# Void left by gas trapped between bonding fronts: response to changed conditions

## Question

A thinned (001) silicon wafer of thickness $h=$ 100 µm is bonded to a rigid wafer. Bonding fronts meet around a pocket of nitrogen that would fill $v=$ 0.001 mm³ at the ambient pressure $p_0=$ 100 kPa. The work of adhesion is $W=$ 0.1 J/m² of interface.

Find the equilibrium radius $a$ of the void. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change starts from the original setting.

- **(a)** The flexible wafer is thinned to 50 µm.
- **(b)** The rigid partner is replaced by a flexible wafer identical to the first.
- **(c)** The work of adhesion is 0.05 J/m².
- **(d)** The trapped gas would fill 0.1 mm³ at ambient pressure.
- **(e)** The bonded pair is placed in vacuum, with the amount of trapped gas unchanged.

**Premises.** The void is sealed and its edge is a circle that can advance or recede reversibly. The gas is ideal and its temperature is fixed. The wafer is a thin plate, clamped at the void edge, with small slopes; shear through its thickness and stretching of its midplane are left out. Pressure $p$ denotes the excess of the gas pressure over ambient.

## Solution: the original setting

### Bending stiffness

Take $x$ and $y$ along the cube axes in the wafer plane. Zero stress normal to the plate gives the in-plane stiffnesses

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\qquad Q_{66}=C_{44}.$$

The deflection $w$ then obeys

$$\frac{h^3}{12}\left[Q_{11}(w_{xxxx}+w_{yyyy})+2(Q_{12}+2Q_{66})w_{xxyy}\right]=p .$$

The function

$$w=\frac{p\,(a^2-r^2)^2}{64D},\qquad D=\frac{h^3}{48}\,(3Q_{11}+Q_{12}+2C_{44})$$

satisfies this equation, and both $w$ and its slope vanish at $r=a$. With the compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018), the effective stiffness is $D=$ 0.0129 J.

### Radius at a given void volume

Integration of $w$ over the circle gives the void volume

$$V=\frac{\pi p a^6}{192D}.$$

The plate responds linearly, so its elastic energy is $pV/2$. Written in terms of $V$, the elastic and interface energies add up to

$$U(a,V)=\frac{96DV^2}{\pi a^6}+\pi a^2W .$$

At fixed $V$ neither the gas nor the ambient does work when the front moves. Setting $\partial U/\partial a=0$ gives $a^8=288DV^2/(\pi^2W)$, or

$$\boxed{a=\left(\frac{12\sqrt2\,V}{\pi}\right)^{1/4}\left(\frac DW\right)^{1/8}}$$

Both terms of $U$ are convex in $a$, so this is a minimum. Substitution into the relation between $p$ and $V$ gives

$$p=\frac{\sqrt{128DW}}{a^2},\qquad pV=\frac{2\pi}{3}Wa^2 .$$

### Which volume belongs in the formula?

If $p\ll p_0$, the gas is hardly compressed and $V$ may be replaced by $v$. This replacement would give a radius of 1.18 mm. The corresponding overpressure would be 292 kPa, which exceeds ambient pressure. The condition is violated, so the compression of the gas must be included.

Let $K$ be the product of absolute gas pressure and volume. It is fixed by the amount and temperature of the gas, and here $K=p_0v$. The gas law reads $(p_0+p)V=K$. With

$$S=\sqrt{128DW},\qquad g=\frac{12\sqrt2\,K}{\pi}\sqrt{\frac DW},$$

it becomes a quadratic equation for $a^2$:

$$p_0a^4+Sa^2=g,\qquad \boxed{a^2=\frac{2g}{S+\sqrt{S^2+4gp_0}}}$$

This equilibrium is stable. Once $a$ has been eliminated, the derivative of the total free energy with respect to $V$, multiplied by $V$, is $p_0V+pV-K$. Since $pV\propto a^2\propto V^{1/2}$, this expression rises with $V$ and changes from negative to positive at the root.

The original setting gives $a=$ 0.657 mm and $p=$ 943 kPa. The gas occupies a fraction 0.0959 of the volume it would fill at ambient pressure.

## Solution: reasoning about the changes

### Response exponents

Let $\rho=p/p_0$. Differentiating $p_0a^4+Sa^2=g$ and dividing by $p_0a^4$ gives

$$(\rho+2)\,d\ln a^2=(\rho+1)\,d\ln g-\rho\,d\ln S-d\ln p_0 .$$

Inserting $S$ and $g$ yields the exponents for small changes. In each row the other quantities in the first column are held fixed.

| Quantity changed | $d\ln a/d\ln(\text{quantity})$ | Limit $\rho\to0$ | Original setting |
|---|---:|---:|---:|
| Stiffness $D$ | $\dfrac{1}{4(\rho+2)}$ | $\dfrac18$ | 0.0219 |
| Adhesion $W$ | $-\dfrac{2\rho+1}{4(\rho+2)}$ | $-\dfrac18$ | −0.434 |
| Gas product $K$ | $\dfrac{\rho+1}{2(\rho+2)}$ | $\dfrac14$ | 0.456 |
| Ambient pressure $p_0$ | $-\dfrac{1}{2(\rho+2)}$ | $-\dfrac14$ | −0.0438 |

For a finite change the exponent varies along the way. From $\rho=S/(p_0a^2)$ and the table, $\rho$ falls when $D$ falls, when $W$ falls or when $K$ rises. Changes (a) to (d) are of these kinds. Each exponent therefore moves from its value in the original setting towards its limit at $\rho\to0$, without reaching it. The two values bracket the response.

### (a) Thinner wafer: the void shrinks slightly

A thinner wafer needs less bending energy to cover a given volume, so the front can close in. The overpressure drops as well, and the gas expands, which opposes the shrinkage. Since $D\propto h^3$, the exponent for $h$ is three times that for $D$. Halving $h$ must multiply the radius by a factor between 0.771 and 0.956.

### (b) Flexible partner: the void shrinks slightly

Both wafers carry the same overpressure, and their volumes add. Two equal wafers thus enclose twice the volume at the same $p$ and $a$. This is equivalent to replacing $D$ by $D/2$ in $V$ and in the elastic energy $pV/2$. The radius must change by a factor between 0.917 and 0.985.

### (c) Weaker adhesion: the void grows

Opening the interface costs less energy, so the front recedes. The wider plate bends more easily, the overpressure falls and the gas expands, which enlarges the void further. Halving $W$ must multiply the radius by a factor between 1.09 and 1.35.

### (d) More gas: the void grows

The gas product rises by a factor of 100. The radius must grow by a factor between 3.16 and 8.18. The lower bound is the quarter-power law for uncompressed gas.

### (e) Vacuum outside: the void grows, but stays finite

Removing the ambient pressure lets the gas expand. The logarithmic change of $p_0$ is infinite, so a constant exponent cannot give the size of the effect. With $p_0=0$, however, the gas law is $pV=K$, and $pV=2\pi Wa^2/3$ gives

$$a_{\mathrm{vac}}=\sqrt{\frac{3K}{2\pi W}} .$$

The stiffness has dropped out. Before evacuation, $pV=K\rho/(1+\rho)$, so the growth factor is

$$\frac{a_{\mathrm{vac}}}{a}=\sqrt{1+\frac1\rho}.$$

In the original setting the overpressure already exceeds ambient pressure. Removing the ambient therefore multiplies the radius by 1.05, a modest change.

## Solution: calculation

The boxed expression for $a^2$ is evaluated with the changed parameter. For (b), $D/2$ replaces $D$; for (e), $p_0=0$ while $K$ keeps its original value. The central opening follows from $V=\pi a^2w_0/3$:

$$w_0=\frac{\sqrt2}{8}\,a^2\sqrt{\frac WD}.$$

In (b) this is the sum of the two equal wafer deflections, and $D/2$ again replaces $D$.

| Case | $a$ (mm) | Radius factor | $p$ (kPa) | $a/h$ | $w_0/h$ |
|---|---:|---:|---:|---:|---:|
| Original | 0.657 | 1 | 943 | 6.57 | 0.00212 |
| (a) Thinner wafer | 0.615 | 0.936 | 381 | 12.3 | 0.0105 |
| (b) Flexible partner | 0.646 | 0.983 | 690 | 6.46 | 0.00290 |
| (c) Weaker adhesion | 0.870 | 1.32 | 381 | 8.70 | 0.00263 |
| (d) More gas | 3.47 | 5.28 | 33.8 | 34.7 | 0.0592 |
| (e) Vacuum | 0.691 | 1.05 | 852 | 6.91 | 0.00235 |

All five signs agree with the reasoning. The factors in (a) to (d) lie within their brackets, and the factor in (e) equals the predicted one.

Case (d) also shows the return towards the uncompressed-gas formula. The overpressure is now 0.338 times ambient pressure. Replacing $V$ by $v$ gives 3.73 mm, which exceeds the full result by 7.54 percent. In the original setting the same replacement overestimates the radius by 79.7 percent.

How much gas must be trapped before its compression can be ignored? The figure shows the void radius against $v$ for a rigid partner, with $h=$ 100 µm and $W=$ 0.1 J/m² held fixed; the full result and the uncompressed-gas formula are for $p_0=$ 100 kPa, and the vacuum curve is for the same amount of gas, $K=p_0v$, with the ambient pressure removed. The full result stays below both other curves, running close to the vacuum curve for small gas charges and approaching the uncompressed-gas formula only towards the largest charges shown.

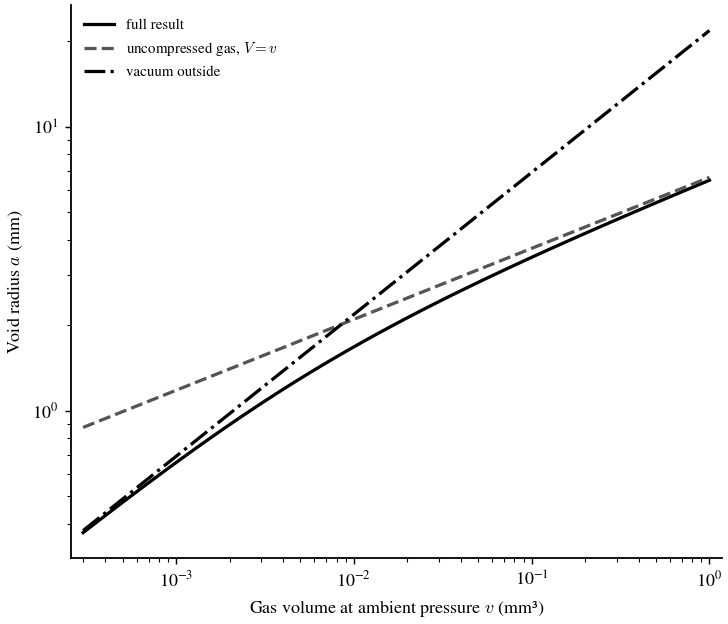

**Answer.** The original void has a radius of 0.657 mm. Thinning the wafer reduces it by 6.41 percent, and a flexible partner reduces it by 1.71 percent. Halving the adhesion enlarges it by 32.4 percent, and evacuating the surroundings enlarges it by 5.17 percent. The larger gas charge multiplies it by 5.28.